\section*{Appendix: Stick zone and friction of an ultrasonic microcontact inferred from its hysteresis loop}

\subsection*{Model and data}

A gold-coated bump with a spherical tip is pressed on a gold pad by a constant normal force $N$ and driven along $x$ by a tangential force $P$ that oscillates between $\pm Q$. The relative displacement $\delta$ of points of the two bodies far from the contact has amplitude $D$, and the energy lost per cycle is $W=\oint P\,d\delta$. From $Q$, $D$ and $W$ we infer the friction coefficient $\mu$, the contact radius $a$ and the radius $c$ of the zone that sticks throughout the cycle.

The premises are as follows. Bump and pad are isotropic, linear elastic half-spaces with the same shear modulus $G$ and Poisson ratio $\nu$; coating thickness and tip radius are thus taken to be large compared with $a$. The motion is quasi-static, without adhesion, yield, wear or bond growth. Coulomb friction acts with one constant coefficient, and $Q<F\equiv\mu N$. As in the Cattaneo--Mindlin theory, the traction is taken parallel to $x$ and the friction law is applied to the $x$ component of the slip. For equal elastic constants the pressure at radius $r$ keeps its Hertz form $p=3N\sqrt{a^2-r^2}/(2\pi a^3)$.

The compiled room-temperature constants of gold listed by Blaschke are $C_{11}=192.44$, $C_{12}=162.98$ and $C_{44}=42$~GPa. With $C'=(C_{11}-C_{12})/2$, the Voigt and Reuss shear moduli and the bulk modulus are
\begin{equation}
G_V=\frac{2C'+3C_{44}}{5},\qquad G_R=\frac{5}{2/C'+3/C_{44}},\qquad K=\frac{C_{11}+2C_{12}}{3}.
\end{equation}
We adopt the Hill mean $G=(G_V+G_R)/2=27.6$~GPa and $\nu=(K/2-G/3)/(K+G/3)=0.424$.

The readings in Table~\ref{tab:data} are made for this exercise, with $N=0.200$~mN. Their errors are taken as independent and Gaussian, with relative standard deviations $\sigma_Q=1\%$, $\sigma_D=2\%$, $\sigma_W=5\%$ and $\sigma_N=2\%$.

\begin{table}[h]
\centering
\caption{Readings made for the exercise.}
\label{tab:data}
\begin{tabular}{cccc}
\hline
$i$ & $Q$ (mN) & $D$ (nm) & $W$ (fJ)\\
\hline
1 & 0.0250 & 0.54 & 0.65\\
2 & 0.0500 & 1.09 & 6.9\\
3 & 0.0750 & 1.78 & 27\\
4 & 0.1000 & 2.53 & 97\\
\hline
\end{tabular}
\end{table}

\subsection*{Forward problem}

By Cerruti's solution, a unit point force along $x$ displaces a surface point at distance $\rho$ and azimuth $\phi$ by $(1-\nu\sin^2\phi,\ \nu\sin\phi\cos\phi)/(2\pi G\rho)$ in the surface plane. Consider the traction $\kappa\sqrt{b^2-r^2}$ on a disc of radius $b$, whose resultant is $2\pi\kappa b^3/3$. In polar coordinates centred on an interior point $(x,y)$ the area element cancels $1/\rho$, and the traction integrates along the chord of direction $\phi$ to $\pi\kappa[b^2-(x\sin\phi-y\cos\phi)^2]/2$. Integration over $0\le\phi<\pi$ gives
\begin{equation}
u_x=\frac{\pi\kappa}{32G}\left[4(2-\nu)b^2-(4-3\nu)x^2-(4-\nu)y^2\right],\qquad
u_y=\frac{\pi\kappa\nu}{16G}\,xy.
\label{eq:u}
\end{equation}
The terms in $x$ and $y$ do not contain $b$, so they cancel between two such tractions with equal $\kappa$. Hence
\begin{equation}
q_c(r)=\frac{3F}{2\pi a^3}\left[\sqrt{a^2-r^2}-\sqrt{c^2-r^2}\right],
\label{eq:q}
\end{equation}
with the second root omitted for $r>c$, displaces the disc $r<c$ uniformly. It lies below $\mu p$ on that disc and equals $\mu p$ in the slipping annulus. Setting its resultant equal to $Q$ yields
\begin{equation}
Q=F(1-s^3),\qquad s\equiv\frac{c}{a}=\left(1-\frac{Q}{\mu N}\right)^{1/3}.
\label{eq:stick}
\end{equation}
The two bodies contribute equally to the relative displacement, so Eq.~\eqref{eq:u} gives
\begin{equation}
D=\frac{3F}{2k}(1-s^2),\qquad k=\frac{4Ga}{2-\nu}.
\label{eq:D}
\end{equation}
The first-loading curve is therefore $\delta=f(P)=(3F/2k)[1-(1-P/F)^{2/3}]$, and $k$ is its initial stiffness.

When the force falls from $Q$, slip reverses outside a radius $c'\ge c$. The traction $q_c-2q_{c'}$ equals $-\mu p$ there and causes no new slip inside $c'$. The descending branch is thus $\delta_\downarrow(P)=f(Q)-2f\bigl((Q-P)/2\bigr)$. At $P=-Q$ one has $c'=c$ and the traction is $-q_c$, so the ascending branch is $\delta_\uparrow(P)=-\delta_\downarrow(-P)$ and slip stays outside $c$ during the whole cycle. The loop area is
\begin{equation}
W=4Qf(Q)-8\int_0^Q f(P)\,dP=\frac{6F^2}{5k}(1-s)^3(1+3s+s^2).
\label{eq:W}
\end{equation}
Expansion in $Q/F$ gives
\begin{equation}
W=W_0\left[1+\frac{2Q}{3F}+O\!\left(\frac{Q^2}{F^2}\right)\right],\qquad
W_0=\frac{2Q^3}{9kF}=\frac{(2-\nu)Q^3}{18\,\mu N a G}.
\label{eq:cubic}
\end{equation}
In the cubic limit the loss fixes the product $kF$, and hence $\mu a$, without separating the factors. The displacement supplies the second relation.

\subsection*{Inversion}

Both $F$ and $k$ drop out of the ratio
\begin{equation}
\eta\equiv\frac{W}{QD}=\frac45\,\frac{(1-s)(1+3s+s^2)}{(1+s)(1+s+s^2)},\qquad
\frac{d\eta}{ds}=-\frac85\,\frac{s(4+7s+4s^2)}{(1+s)^2(1+s+s^2)^2}.
\label{eq:eta}
\end{equation}
It falls monotonically from $4/5$ at $s=0$ to zero at $s=1$. A reading is therefore compatible with partial slip if and only if $0<\eta<4/5$, and it then determines a unique $s$ between 0 and 1. Rearranging Eqs.~\eqref{eq:eta}, \eqref{eq:stick} and \eqref{eq:D} gives
\begin{equation}
\frac{s^2(2+s)}{1+2s}=\frac{4-5\eta}{4+5\eta},\qquad
F=\frac{Q}{1-s^3},\qquad
k=\frac{3Q}{2D}\,\frac{1+s}{1+s+s^2}.
\label{eq:inv}
\end{equation}
No elastic constant enters these three quantities.

\subsection*{Propagation of errors}

We work to first order in the relative errors $e_Q$, $e_D$, $e_W$ of a reading. They change $\ln\eta$ by $e_\eta=e_W-e_Q-e_D$ and $s$ by $\eta e_\eta/(d\eta/ds)$. Differentiating Eq.~\eqref{eq:inv} gives $\Delta\ln F=e_Q-Ae_\eta$ and $\Delta\ln k=e_Q-e_D+Be_\eta$, where
\begin{equation}
A=\frac{3s(1+s)(1+3s+s^2)}{2(4+7s+4s^2)},\qquad
B=\frac{(1-s)(2+s)(1+3s+s^2)}{2(4+7s+4s^2)}.
\end{equation}
For the vector $\mathbf y=(\ln F,\ln k)^T$, with $F$ and $k$ in fixed units, this reads
\begin{equation}
\Delta\mathbf y=J\begin{pmatrix}e_Q\\ e_D\\ e_W\end{pmatrix},\qquad
J=\begin{pmatrix}1+A& A&-A\\ 1-B&-1-B& B\end{pmatrix}.
\label{eq:J}
\end{equation}
Reading $i$ thus has the covariance matrix $V_i=J_i\,\mathrm{diag}(\sigma_Q^2,\sigma_D^2,\sigma_W^2)\,J_i^T$. At small amplitude $A\to1$ and $B\to0$: an error in the loss passes fully into $F$ and leaves $k$ unaffected. Towards gross sliding $A\to0$, and the relative error of $F$ tends to that of $Q$. In Table~\ref{tab:inv} the relative error of $F$ decreases with each step in amplitude.

\begin{table}[h]
\centering
\caption{Inversion of each reading; $\sigma_F$ and $\sigma_k$ are relative standard deviations.}
\label{tab:inv}
\begin{tabular}{ccccccc}
\hline
$i$ & $\eta$ & $s$ & $F$ (mN) & $\sigma_F$ (\%) & $k$ (kN/m) & $\sigma_k$ (\%)\\
\hline
1 & 0.048 & 0.930 & 0.128 & 5.2 & 47.9 & 2.3\\
2 & 0.127 & 0.826 & 0.114 & 4.4 & 50.1 & 2.4\\
3 & 0.202 & 0.734 & 0.124 & 3.8 & 48.2 & 2.5\\
4 & 0.383 & 0.536 & 0.118 & 2.6 & 49.9 & 2.7\\
\hline
\end{tabular}
\end{table}

\subsection*{Inferred parameters}

Minimising $\chi^2=\sum_i(\mathbf y_i-\bar{\mathbf y})^TV_i^{-1}(\mathbf y_i-\bar{\mathbf y})$ gives the pooled estimate and its covariance,
\begin{equation}
\bar{\mathbf y}=V\sum_iV_i^{-1}\mathbf y_i,\qquad V=\Bigl(\sum_iV_i^{-1}\Bigr)^{-1}.
\end{equation}
The result is $F=0.120$~mN and $k=49.0$~kN/m, with relative errors of $1.8\%$ and $1.2\%$ and correlation coefficient $-0.31$. Eight values and two parameters leave six degrees of freedom. The minimum $\chi^2=5.1$ lies within one standard deviation, $\sqrt{12}$, of its expectation 6, so one pair $(F,k)$ describes all four readings. The parameters of the model contact are
\begin{equation}
\mu=\frac FN=0.601\pm0.016,\qquad
a=\frac{(2-\nu)k}{4G}=(699\pm9)\ \mathrm{nm}.
\end{equation}
Their relative variances are $V_{FF}+\sigma_N^2$ and, at fixed $G$ and $\nu$, $V_{kk}$.

At a prescribed amplitude, Eq.~\eqref{eq:stick} gives $\Delta\ln c=\Delta\ln k+g\,\Delta\ln F$ with $g=Q/[3(F-Q)]$, so that
\begin{equation}
\operatorname{var}(\ln c)=V_{kk}+2gV_{Fk}+g^2V_{FF}.
\end{equation}
The stick radius is $647$~nm at the smallest amplitude and $386$~nm at the largest, with relative errors of $1.2\%$ and $2.8\%$. At these two amplitudes the fitted loss, Eq.~\eqref{eq:W}, is $1.16$ and $2.50$ times $W_0$. Equating that loss to the cubic term of Eq.~\eqref{eq:cubic} would underestimate $kF$ by the same factors.

The force amplitude $Q$ is varied in the figure up to just below gross sliding, and the loss of Eq.~\eqref{eq:W} and its cubic term $W_0$ are drawn on a logarithmic scale for the pooled values $F=0.120$~mN and $k=49.0$~kN/m. The four readings follow the full loss, while $W_0$ falls short of it by a factor that grows as $Q$ approaches $F$ and the stick zone shrinks.

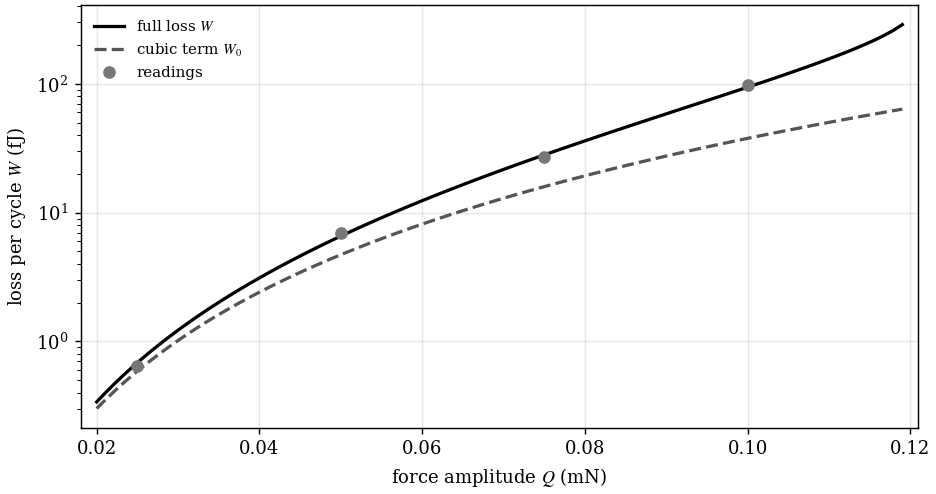

\subsection*{Systematic errors}

If all tangential force readings are multiplied by $\lambda_P$ and all displacements by $\lambda_\delta$, the loop area is multiplied by $\lambda_P\lambda_\delta$. Then $\eta$ and $c/a$ are unchanged, while $F$ scales as $\lambda_P$ and $k$ as $\lambda_P/\lambda_\delta$. All $\mathbf y_i$ shift equally, so $\chi^2$ cannot reveal such a calibration error.

A background loss $\beta QD$ adds $\beta$ to $\eta$ and shifts $\ln F$ by $-A\beta/\eta$ to first order. For an assumed $\beta=0.002$, it lowers $F$ by $3.7\%$ in the first reading and by $0.21\%$ in the last. It therefore makes the inferred $F$ drift upward with amplitude.

Finally, replacing the Hill mean by $G_V$ or $G_R$, with the corresponding $\nu$, gives $a=624$~nm or $795$~nm. Both shifts exceed the random error of $a$. They rescale $c$ in the same proportion and leave $\mu$ and $c/a$ unchanged.